# How the Rabi frequency of a circular hole dot responds to changes

**The question.** A heavy hole in a circular, anharmonic Ge dot sits in a perpendicular magnetic field. A uniform in-plane electric field drives it on spin resonance. How does the Rabi frequency respond when the spherical Rashba coupling, the polarisation, the magnetic field, the anharmonicity, the sign of $g$ or the shape of the dot is changed, one at a time?

**The model.** The hole has charge $+e$, in-plane mass $m$ and two states $\uparrow,\downarrow$ with angular momentum $\pm\tfrac32$ along $z$. On these $\sigma_z=\pm1$ and $\sigma_+=\sigma_-^\dagger=|{\uparrow}\rangle\langle{\downarrow}|$. Energies are in units of the harmonic quantum $\hbar\omega_0$, lengths in $r_0=\sqrt{\hbar/m\omega_0}$ and angular momenta in $\hbar$:

$$H=\tfrac12k^2+\tfrac12r^2+\lambda r^4+\tfrac12\zeta\sigma_z+W\sigma_++W^\dagger\sigma_-,\qquad W=a_sk_-^3+a_ck_+k_-k_+ .\tag{1}$$

Here $\mathbf k=\mathbf p-\tfrac b2(-y,x)$, $k_\pm=k_x\pm ik_y$, and likewise $p_\pm$ and $r_\pm$. The field $B$ enters through $b=eB/m\omega_0$ and $\zeta=g\mu_BB/\hbar\omega_0$. The real couplings $a_{s,c}=\alpha_{s,c}/\hbar\omega_0r_0^3$ belong to the spherical term and the cubic-symmetry term.

We work to first order in $W$. The orbital ground state is nondegenerate, with $L_z$ eigenvalue $\ell=0$, and $|\zeta|$ lies below every orbital excitation energy $\epsilon_n$. The drive $E\cos\omega t$ points along $x$ and is weak enough for the rotating-wave approximation.

**What is being driven.** The coupling mixes $|n{\uparrow}\rangle$ into $|0{\downarrow}\rangle$ with amplitude $-W_{n0}/(\epsilon_n+\zeta)$, and mixes $|n{\downarrow}\rangle$ into $|0{\uparrow}\rangle$ with amplitude $-W_{0n}^*/(\epsilon_n-\zeta)$. The element of $x$ between the two dressed states and the Rabi frequency are therefore

$$d=-\sum_{n\ne0}\left[\frac{x_{0n}W_{n0}}{\epsilon_n+\zeta}+\frac{W_{0n}x_{n0}}{\epsilon_n-\zeta}\right],\qquad f_R=\frac{eEr_0|d|}{h}.\tag{2}$$

**The selection rule holds for any circular dot.** Both $r_\pm$ and $k_\pm$ change $\ell$ by $\pm1$. The drive thus connects the ground state to $|\ell|=1$, while $k_-^3$ connects it to $|\ell|=3$. No intermediate state serves both, so the spherical term drops out of (2) for any radial potential. The product $k_+k_-k_+$ changes $\ell$ by 1 and survives.

For $a_c=0$ the rule extends to every order in $a_s$. The operator $J=L_z+\tfrac32\sigma_z$ then commutes with $H$. The two qubit states have $J=\pm\tfrac32$, and $x$, which changes $J$ by 1, cannot connect them. The cubic-symmetry term escapes this argument because it changes $J$ by 4.

**The surviving amplitude.** To first order in $B$, the states with $\ell=\pm1$ shift by $\mp b/2$. With $k_\pm=p_\pm\mp ibr_\pm/2$ and $[k_+,k_-]=2b$, the cubic-symmetry term gives

$$W|0\rangle=a_cp^2\left(p_+-\tfrac{ib}2r_+\right)|0\rangle,\qquad W^\dagger|0\rangle=a_cp^2\left(p_-+\tfrac{ib}2r_-\right)|0\rangle .$$

Let $H_0$ be the orbital Hamiltonian at $B=0$, with ground state $\psi$ and energy $E_0$. Define $u$ and $v$, both odd in $x$, by $(H_0-E_0)u=x\psi$ and $(H_0-E_0)v=u$. Expanding the denominators in (2) gives

$$d=ia_c\left[2\zeta A+b\,(C-A)\right],\qquad A=-\langle v|p^2\partial_x|\psi\rangle,\quad C=\langle u|p^2x|\psi\rangle .\tag{3}$$

The first term is a Zeeman part and the second an orbital part. To first order in $\lambda$, with $\psi_0=e^{-r^2/2}/\sqrt\pi$, the solutions are $E_0=1+2\lambda$ and

$$\begin{aligned}\psi&=\psi_0\left[1+\lambda\left(\tfrac32-r^2-\tfrac14r^4\right)\right],\\ u&=x\psi_0\left[1-\lambda\left(\tfrac{11}6+\tfrac43r^2+\tfrac14r^4\right)\right],\\ v&=x\psi_0\left[1-\lambda\left(\tfrac{101}{18}+\tfrac{13}9r^2+\tfrac14r^4\right)\right].\end{aligned}$$

The Gaussian integrals give $A=1-\tfrac{32}9\lambda$ and $C=1-\tfrac83\lambda$, so

$$d=2ia_c\zeta\left[1-\frac{4\lambda}{9}\left(8-\frac b\zeta\right)\right],\qquad \frac b\zeta=\frac{2m_e}{gm}.\tag{4}$$

**The reference dot.** We assume $m/m_e$ = 0.06, $g$ = 10, $\hbar\omega_0$ = 3 meV, $\lambda$ = 0.01, $\alpha_s$ = 500 meV nm³ and $\alpha_c$ = 100 meV nm³. All numbers below belong to this model. At $B$ = 0.1 T and $E$ = 5000 V/m we have $r_0$ = 20.6 nm, $b$ = 0.0643 and $\zeta$ = 0.0193. Equation (4) gives $f_R$ = 3.60 MHz.

**Change 1: double the spherical coupling.** The extra admixture lies entirely in $|\ell|=3$, which the drive does not reach, so no response is expected. Accordingly $a_s$ is absent from (3), and $f_R$ is unchanged at first order in $W$. Doubling $\alpha_c$ instead doubles $f_R$.

**Change 2: let the field rotate.** For $\zeta>0$, absorption raises $J$ by 3. The cubic-symmetry term supplies 4, so the drive must supply $-1$. We expect a clockwise field, seen from $+z$, to drive the spin and an anticlockwise one to fail.

For the field $E(\cos\omega t,\,s\sin\omega t)$ with $s=\pm1$, the resonant operator is $x+isy$. Each term of (2) contains the angular factor $e^{i\varphi}$ from $W$, so the element of $y$ is $id$. The amplitude becomes $(1-s)d$. Clockwise rotation doubles $f_R$ to 7.19 MHz, and anticlockwise rotation gives zero.

**Change 3: double the magnetic field.** At $B=0$ the qubit states form a Kramers pair, and the time-even operator $x$ has no element between them. The amplitude should therefore grow from zero in proportion to $B$. In (4), $\zeta$ doubles while $b/\zeta$ stays fixed, so $f_R$ doubles.

**Change 4: double the anharmonicity.** In a parabola, (4) gives the dipole $r_0|d|=2m|\alpha_cg\mu_BB|/\hbar^3\omega_0$, so a stiffer dot is driven more slowly. The mean of $r^4$ is 2 in the oscillator ground state and 6 in the first excited level, which raises the orbital gap to $1+4\lambda$. Treating this as a change of $\omega_0$ predicts that doubling $\lambda$ lowers $f_R$ by about $4\lambda$, or 4.0%.

The calculation replaces the slope $-4$ by $-\tfrac{32}9$ and adds the orbital slope $4b/9\zeta$ = 1.48. The net change is -2.1%. The orbital part would reverse the sign of the response for $b/\zeta>8$, that is, for $0<gm/m_e<\tfrac14$. The reference dot has $gm/m_e$ = 0.60.

**Change 5: reverse the sign of $g$.** This reverses the Zeeman part of (3) and leaves the orbital part alone. In a parabola $C=A$, so $f_R$ does not respond at first order in $B$. In the anharmonic dot $C-A=\tfrac89\lambda$ is positive, so two parts that added now subtract. The Rabi frequency should fall by a fraction of about $8\lambda b/9\zeta$, and (4) gives a change of -3.0%.

**The sizes without expansion.** The last column evaluates (2) without expanding in $\lambda$ or $B$, using the ten lowest oscillator states for each of $\ell=0,\pm1$. For the reference dot this sum gives $f_R$ = 3.60 MHz.

| Change | Change of $f_R$ from (4), % | Change of $f_R$ from (2), % |
|---|---|---|
| $B$ doubled | 100.0 | 100.4 |
| $\lambda$ doubled | -2.1 | -1.9 |
| $g$ reversed | -3.0 | -2.3 |

**Change 6: make the dot elliptical.** Add $\tfrac12\delta(x^2-y^2)$ to the potential. This term changes $\ell$ by 2 and so bridges the gap between 3 and 1. The spherical term should now contribute in proportion to $a_s\delta$. At $b=0$, the part of $W$ that is odd in $x$ and even in $y$ is

$$a_s\left(p_x^3-3p_xp_y^2\right)+a_c\left(p_x^3+p_xp_y^2\right).$$

The two spherical pieces cancel in a circle. Stiffening the dot along $x$ favours $p_x^3$, so for $\delta>0$ and $a_s/a_c>0$ the new amplitude should add to the old one.

To calculate it, we drop products $\lambda\delta$ and work at $\lambda=0$. At $\zeta=0$, the sum $-d$ is the static response of $\langle W\rangle$ to a uniform force. Such a force translates a parabolic dot without changing the moments of $\mathbf k$, so $d$ has no term in $b$ alone. To first order in $B$ we may thus set $b=0$.

One intermediate state remains, with energy $\omega_x$, where $\omega_{x,y}=\sqrt{1\pm\delta}$. Its elements are $x_{01}(p_x)_{10}=i/2$ and $(p_x^3)_{10}=\tfrac32\omega_x(p_x)_{10}$, while $\langle p_y^2\rangle=\omega_y/2$ and $W_{01}=-W_{10}$. Equation (2) becomes

$$d=\frac{i\zeta}{2\omega_x^2}\left[3a_s(\omega_x-\omega_y)+a_c(3\omega_x+\omega_y)\right].$$

To first order in $\delta$, the bracket in (4) gains the term $\tfrac34\delta\,(a_s/a_c-1)$. For $\delta$ = 0.05, $f_R$ rises from 3.60 to 4.15 MHz, and the opposite deformation lowers it to 3.05 MHz. With $\alpha_c=0$, the circular dot is not driven, whereas the deformed dot has $|d|=\tfrac32|a_s\zeta\delta|$ and $f_R$ = 0.689 MHz.

The plot below shows $f_R$ to first order in $\delta$ at $B$ = 0.1 T and $E$ = 5000 V/m, for the reference dot and for the same dot with $\alpha_s$ doubled, with $\alpha_s=0$ and with $\alpha_c=0$. The three curves that differ only in $\alpha_s$ cross at $\delta=0$ and $f_R$ = 3.60 MHz: the spherical coupling changes their slope but has no effect on the circular dot. With the spherical term alone, $f_R$ vanishes for the circle and grows as $|\delta|$ on either side.

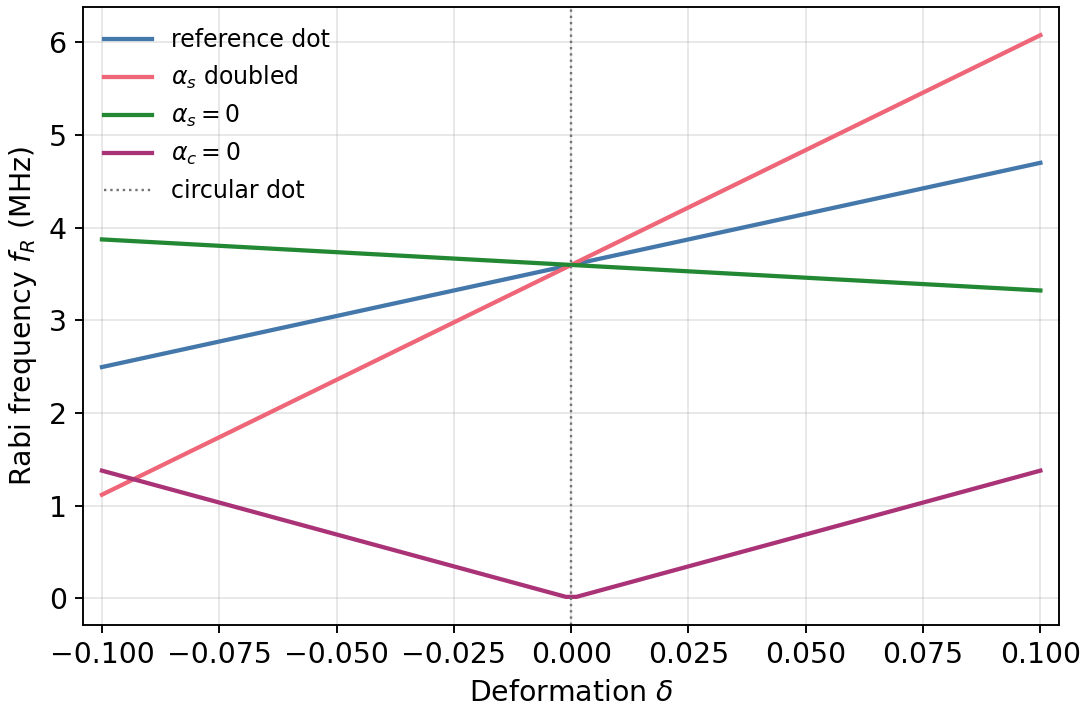

